\section{Half-order uptake from a dimeric precursor}

\subsection{The model}

Consider aluminium trichloride vapour over hydroxylated silica. We take the vapour to be a mixture of monomers, $\mathrm{M}=\mathrm{AlCl_3}$, and dimers, $\mathrm{M_2}=\mathrm{Al_2Cl_6}$, and admit two reactions: dissociation in the gas,
\begin{equation}
\mathrm{Al_2Cl_6}\rightleftharpoons 2\,\mathrm{AlCl_3},
\label{eq:dissociation}
\end{equation}
and ligand exchange at a surface hydroxyl group,
\begin{equation}
{\equiv}\mathrm{Si{-}OH}+\mathrm{AlCl_3}\longrightarrow
{\equiv}\mathrm{Si{-}O{-}AlCl_2}+\mathrm{HCl}.
\label{eq:exchange}
\end{equation}
The model gives each gas species one internal level and each surface site two states. Its premises are the following.

\begin{enumerate}
\item The gas is an ideal mixture that obeys Boltzmann statistics at temperature $T$, with $\beta=1/k_BT$. The monomer has mass $m$ and one non-degenerate internal level, at energy zero. The dimer has mass $2m$ and one non-degenerate internal level, at $-E_d$, where $E_d>0$ is the dissociation energy.
\item The gas is a reservoir. The equilibrium \eqref{eq:dissociation} and the Maxwell distribution hold for the molecules that arrive at the surface, and the total precursor pressure $P=p_M+p_D$ is constant from $t=0$ onward. The partial pressures $p_M$ and $p_D$ are those of monomer and dimer; a carrier gas is not counted in $P$.
\item The surface has $N_s$ identical, independent sites per unit area. Each is either hydroxylated or reacted, and all are hydroxylated at $t=0$.
\item A monomer that strikes the area $1/N_s$ of a hydroxylated site reacts with probability $\sigma$ if the kinetic energy of its motion along the surface normal exceeds a threshold $E_b$. Every other collision, including every collision of a dimer, is a reflection. The HCl is removed, so that reaction \eqref{eq:exchange} is not reversed.
\end{enumerate}

The uptake $\Gamma$ is the number of reacted sites per unit area, which by Eq.~\eqref{eq:exchange} equals the number of bound aluminium atoms per unit area. The initial uptake rate $R_0$ and its order $n$ in the total pressure are defined by
\begin{equation}
R_0=\left.\frac{d\Gamma}{dt}\right|_{t=0},\qquad
n=\left(\frac{\partial\ln R_0}{\partial\ln P}\right)_T .
\label{eq:definitions}
\end{equation}

\subsection{The monomer pressure}

Let $\mu$ be the chemical potential of the monomer and $z=e^{\beta\mu}$ its activity. Equilibrium gives the dimer the chemical potential $2\mu$ and hence the activity $z^2$. In a volume $V$ the translational partition function of a monomer is $V/\lambda^3$, with $\lambda=h/\sqrt{2\pi mk_BT}$. That of a dimer is larger by $2^{3/2}$ because its mass is doubled. The grand partition function $\Xi$ of the ideal mixture therefore satisfies
\begin{equation}
\ln\Xi=\frac{V}{\lambda^3}\left(z+2^{3/2}e^{\beta E_d}z^2\right).
\label{eq:grand}
\end{equation}
Since $PV=k_BT\ln\Xi$, the two terms give the two partial pressures,
\begin{equation}
p_M=\frac{k_BT}{\lambda^3}\,z,\qquad
p_D=\frac{k_BT}{\lambda^3}\,2^{3/2}e^{\beta E_d}z^2 .
\label{eq:partial}
\end{equation}
The activity cancels from the ratio
\begin{equation}
K_p\equiv\frac{p_M^2}{p_D}=\frac{k_BT}{2^{3/2}\lambda^3}\,e^{-\beta E_d}.
\label{eq:Kp}
\end{equation}
In this convention $K_p$ is the constant for dissociation and has the dimension of a pressure.

Substituting $p_D=p_M^2/K_p$ into $P=p_M+p_D$ gives the quadratic $p_M^2+K_pp_M-K_pP=0$. The product of its roots is $-K_pP$, so one root is positive and one negative. The positive root is
\begin{equation}
p_M=\frac{\sqrt{K_p^2+4K_pP}-K_p}{2}.
\label{eq:pM}
\end{equation}
In terms of the reduced monomer pressure $y=p_M/K_p$, which by Eq.~\eqref{eq:Kp} is also the ratio $p_D/p_M$, the total pressure and the dimer mole fraction are
\begin{equation}
P=K_p\,y(1+y),\qquad x_D=\frac{p_D}{P}=\frac{y}{1+y}.
\label{eq:y}
\end{equation}
Monomers and dimers are equally numerous at $y=1$, that is, at $P=2K_p$.

\subsection{Uptake at one site}

The number density of monomers is $\beta p_M$. Those with normal velocity $v$ above $v_b=\sqrt{2E_b/m}$ arrive at the surface with the flux
\begin{equation}
J=\beta p_M\sqrt{\frac{\beta m}{2\pi}}\int_{v_b}^{\infty}v\,e^{-\beta mv^2/2}\,dv
=\frac{p_M\,e^{-\beta E_b}}{\sqrt{2\pi mk_BT}}.
\label{eq:flux}
\end{equation}
A hydroxylated site thus reacts with the probability per unit time $\sigma J/N_s=\kappa p_M$, where
\begin{equation}
\kappa=\frac{\sigma\,e^{-\beta E_b}}{N_s\sqrt{2\pi mk_BT}}
\label{eq:kappa}
\end{equation}
is independent of pressure. Because the sites are identical and independent, one site represents the surface: if $\theta$ is the probability that it has reacted, then $\Gamma=N_s\theta$. The rate equation and its solution with $\theta(0)=0$ are
\begin{equation}
\frac{d\theta}{dt}=\kappa p_M(1-\theta),\qquad
\theta(t)=1-e^{-\kappa p_Mt}.
\label{eq:theta}
\end{equation}
Half of the sites have reacted at $t_{1/2}=\ln 2/(\kappa p_M)$. The saturated uptake is $N_s$ at every positive pressure, and the initial rate follows from Eqs.~\eqref{eq:pM} and \eqref{eq:theta}:
\begin{equation}
R_0=N_s\kappa p_M=\frac{N_s\kappa}{2}\left(\sqrt{K_p^2+4K_pP}-K_p\right).
\label{eq:R0}
\end{equation}

\subsection{From first order to half order}

Expansion of the square root in Eq.~\eqref{eq:R0} gives, for $P\ll K_p$,
\begin{equation}
R_0=N_s\kappa P\left[1-\frac{P}{K_p}+O\!\left(\frac{P^2}{K_p^2}\right)\right],
\label{eq:low}
\end{equation}
and for $P\gg K_p$,
\begin{equation}
R_0=N_s\kappa\sqrt{K_pP}\left[1-\frac12\sqrt{\frac{K_p}{P}}+O\!\left(\frac{K_p}{P}\right)\right].
\label{eq:high}
\end{equation}
The uptake is of first order in the first limit and of order one half in the second. The surface step is of first order in $p_M$ in both, so the change of order comes from the relation between $p_M$ and $P$.

The order at any pressure follows from Eq.~\eqref{eq:y}. At fixed temperature $R_0$ is proportional to $y$, and $d\ln P/d\ln y=(1+2y)/(1+y)$. With $1+2y=\sqrt{1+4P/K_p}$ this gives
\begin{equation}
n=\frac{1+y}{1+2y}=\frac{1}{1+x_D}
=\frac12\left(1+\frac{1}{\sqrt{1+4P/K_p}}\right).
\label{eq:order}
\end{equation}
The order falls monotonically from $1$ to $1/2$ as $P$ rises. The denominator $1+x_D$ is the mean number of aluminium atoms per precursor molecule, and the order is its reciprocal. Solving Eq.~\eqref{eq:order} for the pressure yields
\begin{equation}
\frac{P}{K_p}=\frac{n(1-n)}{(2n-1)^2},\qquad \frac12<n<1 .
\label{eq:inverse}
\end{equation}
The midpoint $n=3/4$ lies at $P=3K_p/4$. The order is 0.95 at $P/K_p$ = 0.0586 and 0.55 at $P/K_p$ = 24.8. The passage between these two orders takes 2.6 decades of pressure, whatever the values of the model's parameters.

The order refers to the initial rate. For the coverage after a fixed time $t$, differentiation of Eq.~\eqref{eq:theta} gives instead
\begin{equation}
\left(\frac{\partial\ln\theta}{\partial\ln P}\right)_{T,t}
=n\,\frac{w}{e^{w}-1},\qquad w=\kappa p_Mt .
\label{eq:finite}
\end{equation}
The factor that multiplies $n$ tends to one as $w\to0$ and is smaller than one for $w>0$. It equals $1/2$ at the coverage $\theta$ = 0.715. A vapour with $n=1$ therefore gives a slope of one half at that coverage through the filling of sites, and the slope in Eq.~\eqref{eq:finite} measures $n$ in the limit of small coverage.

\subsection{Temperature dependence}

Equation~\eqref{eq:Kp} has the form $K_p\propto T^{5/2}e^{-\beta E_d}$. By the van 't Hoff equation the enthalpy of dissociation per dimer is
\begin{equation}
\Delta H=k_BT^2\,\frac{d\ln K_p}{dT}=E_d+\frac52k_BT .
\label{eq:enthalpy}
\end{equation}
It is positive, so heating at fixed $P$ raises $K_p$ and moves the order toward one.

The monomer pressure \eqref{eq:pM} is homogeneous of degree one in $K_p$ and $P$. Euler's theorem then gives $(\partial\ln p_M/\partial\ln K_p)_P=1-n$. We take $N_s$, $\sigma$ and $E_b$ to be independent of temperature, so that Eq.~\eqref{eq:kappa} gives $k_BT^2\,d\ln\kappa/dT=E_b-k_BT/2$. The apparent activation energy at fixed total pressure is therefore
\begin{equation}
E_{\mathrm{app}}\equiv k_BT^2\left(\frac{\partial\ln R_0}{\partial T}\right)_P
=E_b-\frac12k_BT+(1-n)\,\Delta H .
\label{eq:Eapp}
\end{equation}
In the first-order limit the last term vanishes. In the half-order limit it is $\Delta H/2$, the enthalpy needed to make one monomer from dimers.

\subsection{Numerical example}

Take $T$ = 500 K and a monomer mass of 133.34 amu. The assumed parameters of the model are $E_d$ = 1.2 eV, $E_b$ = 0.4 eV, $\sigma$ = 0.1 and $N_s$ = 2 nm$^{-2}$. The numbers that follow rest on these assumptions and are results for the model system.

The thermal wavelength of the monomer is $\lambda$ = 0.0676 \AA. Equation~\eqref{eq:Kp} gives $K_p$ = 6.34 Pa, and Eq.~\eqref{eq:kappa} gives $\kappa$ = 0.0474 Pa$^{-1}$\,s$^{-1}$. The order is $3/4$ at 4.75 Pa. Table~\ref{tab:uptake} lists the solution at five pressures.

\begin{table}[ht]
\centering
\caption{Monomer pressure, dimer mole fraction, order, initial rate and half-coverage time of the model at 500 K.}
\label{tab:uptake}
\begin{tabular}{cccccc}
\hline
$P$ (Pa) & $p_M$ (Pa) & $x_D$ & $n$ & $R_0$ (nm$^{-2}$\,s$^{-1}$) & $t_{1/2}$ (s)\\
\hline
0.1 & 0.0985 & 0.015 & 0.985 & 0.00934 & 148\\
1 & 0.878 & 0.122 & 0.891 & 0.0833 & 16.6\\
10 & 5.40 & 0.460 & 0.685 & 0.512 & 2.71\\
100 & 22.2 & 0.778 & 0.562 & 2.11 & 0.658\\
1000 & 76.5 & 0.923 & 0.520 & 7.26 & 0.191\\
\hline
\end{tabular}
\end{table}

The tenfold rise in pressure from the first row to the second multiplies the rate by 8.92, while that from the fourth row to the fifth multiplies it by 3.45. Both factors lie between the limiting values $\sqrt{10}$ and $10$. The exposure needed for half coverage, $Pt_{1/2}=(1+y)\ln2/\kappa$, grows from 14.8 Pa\,s in the first row to 191 Pa\,s in the last. Equal exposures $Pt$ delivered at different pressures thus give different coverages.

The dissociation enthalpy is 1.31 eV. The apparent activation energy runs from 0.378 eV in the first-order limit to 1.03 eV in the half-order limit, and is 0.790 eV at 10 Pa. At that same pressure the order is 0.537 at 450 K and 0.991 at 600 K.

\subsection{Comparison with the general statement}

Now allow the molecules arbitrary internal levels. Let $q_M(T)$ and $q_D(T)$ be their internal partition functions, with energies measured from the ground level of separated monomers. The gas remains ideal, and the bracket in Eq.~\eqref{eq:grand} becomes $q_Mz+2^{3/2}q_Dz^2$, so that
\begin{equation}
K_p=\frac{k_BT}{2^{3/2}\lambda^3}\,\frac{q_M^2}{q_D}.
\label{eq:Kgeneral}
\end{equation}
The one-level model is the case $q_M=1$, $q_D=e^{\beta E_d}$. Allow also several kinds of independent site, with densities $N_i$ and pressure-independent coefficients $\kappa_i$. Their initial rates add to $R_0=p_M\sum_iN_i\kappa_i$.

The derivation of Eqs.~\eqref{eq:pM} and \eqref{eq:order} used two facts: $K_p$ is independent of pressure, and $R_0$ is proportional to $p_M$. Both survive these extensions. Hence, for any ideal monomer--dimer gas in equilibrium whose monomer reacts in a first-order step and whose dimer does not react, the initial uptake passes from first order at $P\ll K_p$ to order one half at $P\gg K_p$. The model and the general case share the same function $n(P/K_p)$. The internal levels set the pressure scale $K_p$, and the surface sets the prefactor of the rate.

The role of the unreactive dimer appears when that premise is dropped. Let an ideal equilibrium gas contain clusters of $j$ monomers, with partial pressures $p_j\propto z^j$ and mole fractions $x_j=p_j/P$. Let each kind convert a hydroxylated site at the rate $\kappa_jp_j$, and so carry the fraction $f_j=\kappa_jp_j/\sum_l\kappa_lp_l$ of the initial uptake, still counted as reacted sites. Then $d\ln R_0/d\ln z=\sum_jjf_j$ and $d\ln P/d\ln z=\sum_jjx_j$, and their ratio is
\begin{equation}
n=\frac{\sum_j j f_j}{\sum_j j x_j}.
\label{eq:general}
\end{equation}
The order is the mean size of the molecules that react divided by the mean size of the molecules present. Equation~\eqref{eq:order} is the case of monomers and dimers with $f_1=1$.

For monomers and dimers with the reactivity ratio $\eta=\kappa_2/\kappa_1$, where $0<\eta<1$, we have $f_2=\eta y/(1+\eta y)$, and Eq.~\eqref{eq:general} becomes
\begin{equation}
n=\frac{(1+2\eta y)(1+y)}{(1+\eta y)(1+2y)}.
\label{eq:both}
\end{equation}
This order tends to one at both low and high pressure. Its logarithmic derivative,
\begin{equation}
\frac{d\ln n}{dy}=\frac{(1-\eta)(2\eta y^2-1)}{(1+y)(1+2y)(1+\eta y)(1+2\eta y)},
\label{eq:slope}
\end{equation}
changes sign once, from negative to positive, at $y=1/\sqrt{2\eta}$. The minimum order is therefore
\begin{equation}
n_{\min}=2\left(\frac{1+\sqrt{2\eta}}{2+\sqrt{2\eta}}\right)^2 .
\label{eq:minimum}
\end{equation}
For an assumed ratio $\eta$ = 0.001, the model at 500 K has $n_{\min}$ = 0.522, reached at $P$ = 3300 Pa. By Eq.~\eqref{eq:general}, an order near one half requires that dimers make up most of the gas, $y\gg1$, while monomers carry most of the reaction, $\eta y\ll1$. With Eq.~\eqref{eq:y} these conditions define the pressure window
\begin{equation}
K_p\ll P\ll K_p/\eta^2 ,
\label{eq:window}
\end{equation}
whose upper end moves to infinity as $\eta\to0$, where Eq.~\eqref{eq:both} reduces to Eq.~\eqref{eq:order}.

How close does the order come to one half when the dimer reacts slightly? The figure shows Eq.~\eqref{eq:both} against the total pressure at $T$ = 500 K, where $K_p$ = 6.34 Pa, for an unreactive dimer and for $\eta$ = 0.001 and 0.01. The three curves fall together from first order as $P$ passes $K_p$, but only that for $\eta=0$ continues toward one half; the other two pass through minima of 0.522 and 0.568, and the more reactive dimer turns the order upward at the lower pressure.

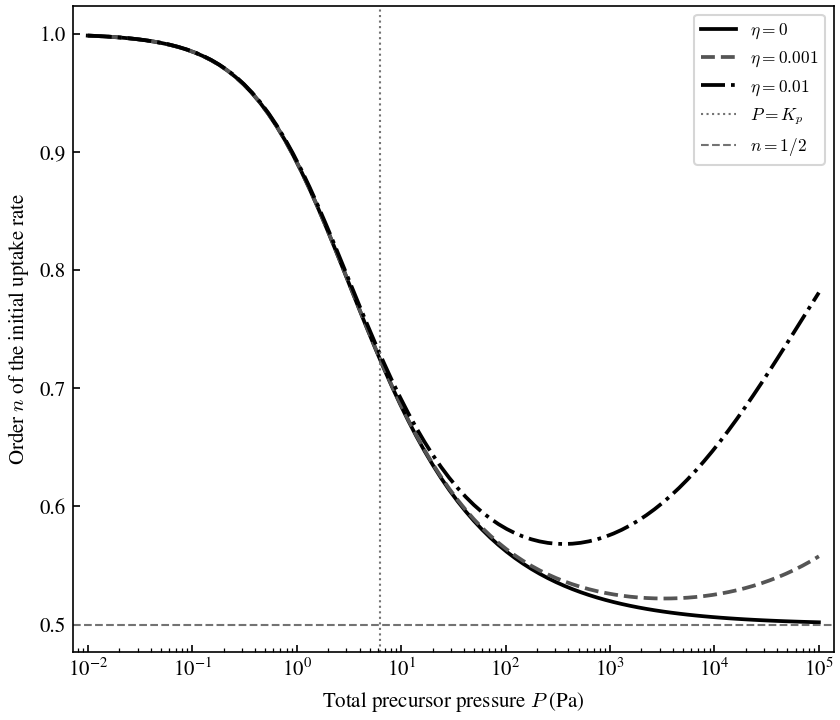

